Dear colleague,

Take these gaps of graphene at filling ν = 1, made up for this exercise. At a perpendicular field B⊥ = 4 T, a well-separated skyrmion–antiskyrmion pair costs Δ₁ = 48.8 meV at total field B = 4 T and Δ₂ = 53.1 meV at 8 T. The gaps have independent standard errors of 0.1 meV; the fields have none. We seek the spin stiffness ρ and dielectric constant ε, both assumed independent of tilt, and the skyrmion's size and spin.

I assume zero temperature, no disorder, and a sublattice potential keeping one valley of the zeroth Landau level full. The other holds N electrons; at ν = 1, N equals the number of flux quanta N_φ. Define ℓ = √(ħ/eB⊥), E_C = e²/(4πε₀εℓ), E_Z = g_s μ_B B with an assumed g_s = 2, g = E_Z/E_C and L = |ln g|.

A unit spin field m, varying slowly on the scale ℓ, has energy density ρ(∇m)²/2 + E_Z(1 − m_z)/(4πℓ²) and carries charge ±e times its topological density. The Belavin–Polyakov skyrmion of radius λ = xℓ, with m_z = (r² − λ²)/(r² + λ²), has gradient energy 4πρ and topological density λ²/[π(r² + λ²)²]. The latter's Fourier transform is qλ𝒦₁(qλ), with 𝒦₁ the modified Bessel function, so the Coulomb energy is

(E_C/2x) ∫₀^∞ t²𝒦₁(t)² dt = cE_C/x, c = 3π²/64.

Linearising about m_z = 1 shows that the tail decays exponentially beyond R = ℓ√(4πρ/E_Z). For R ≫ λ the Zeeman energy is therefore E_Z x² ln(R/λ). Balancing it against the Coulomb energy gives x ∝ g^(−1/3) up to logarithms, so ln(R/λ) approaches L/6 in ratio as g → 0 at fixed ρ/E_C. I adopt this leading logarithm as the model at your fields:

E = 4πρ + E_C(c/x + gLx²/6),

where E is taken to exclude the bare carrier's Zeeman energy E_Z/2. Minimising gives the size and the excess energy W = E − 4πρ:

x = (3c/gL)^(1/3), W = (3/2)(c²gL/3)^(1/3) E_C.

By the Hellmann–Feynman theorem the number of flipped spins is

K = ∂E/∂E_Z = x²(L − 1)/6.

Each added electron or hole lowers N↑ − N↓ by one, and each flip by two, so for dilute skyrmions

N↑ − N↓ = N_φ − 2(K + 1/2)|N − N_φ|.

The pair costs Δ = 2(4πρ + W) + E_Z. Subtracting your two gaps removes ρ:

Δ₂ − Δ₁ = 2(W₂ − W₁) + g_s μ_B(B₂ − B₁).

This fixes E_C, and either gap then fixes ρ. Since W is homogeneous of degree one in E_C and E_Z, Euler's theorem gives

U ≡ E_C ∂W/∂E_C = W − KE_Z = W(2 + 1/L)/3.

For ln g < −1, U grows with E_Z, so U₂ > U₁ and the solution in that range is unique. There U₁ = 7.37 meV and U₂ = 8.95 meV.

To first order, errors obey δΔᵢ = 8πδρ + 2Uᵢ δE_C/E_C, whence

δE_C/E_C = −δε/ε = (δΔ₂ − δΔ₁)/[2(U₂ − U₁)],

8πδρ = (U₂δΔ₁ − U₁δΔ₂)/(U₂ − U₁).

Differentiating x and K gives

δλ/λ = (1 − 1/L) δE_C/(3E_C),

δK/K = 2δλ/λ + δE_C/[(L − 1)E_C].

An offset common to both gaps thus shifts ρ alone. Adding the two independent errors in quadrature, I find

E_C = 44.1 ± 2.0 meV,
ε = 2.54 ± 0.11,
ρ = 1.13 ± 0.03 meV.

In the untilted field, g = 0.010, and

λ = 39.4 ± 0.5 nm,
K = 5.6 ± 0.2,
W = 10.0 ± 0.3 meV.

The fit gives R/λ = 1.8, so these values rest on adopting L/6 rather than on R ≫ λ, and their error bars cover your data alone.

The pair gap Δ is plotted against the total field B at fixed B⊥ = 4 T, with the fitted E_C and ρ, so the model passes through both of your gaps. The flipped spins make it rise far more steeply than the bare Zeeman energy alone would. It bends below the line with K held at its untilted value of 5.6 because the skyrmions shrink and flip fewer spins as B grows.

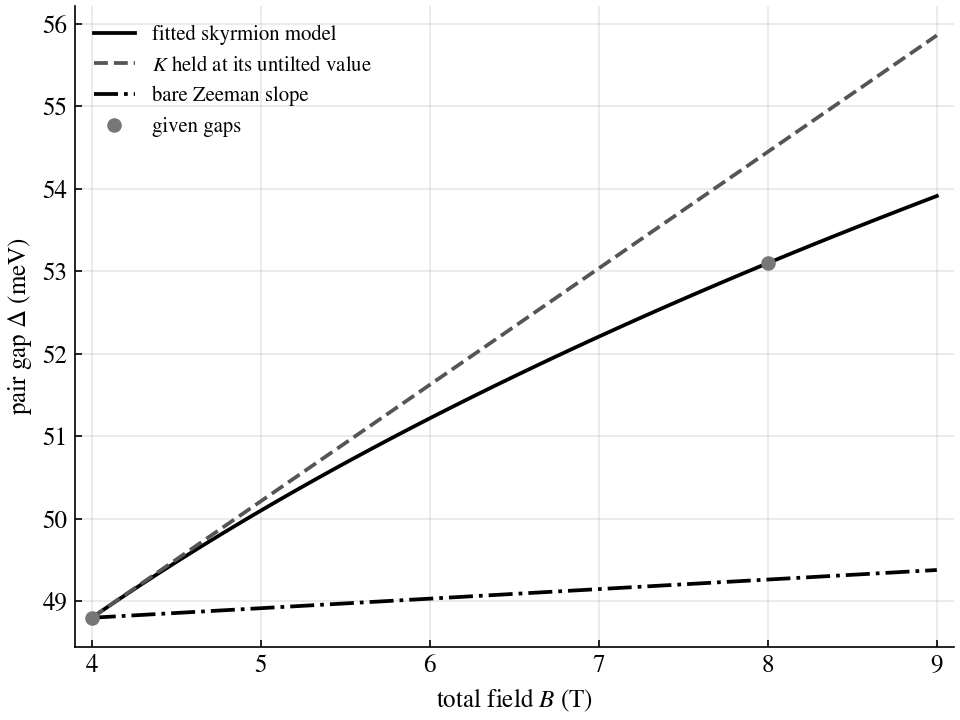

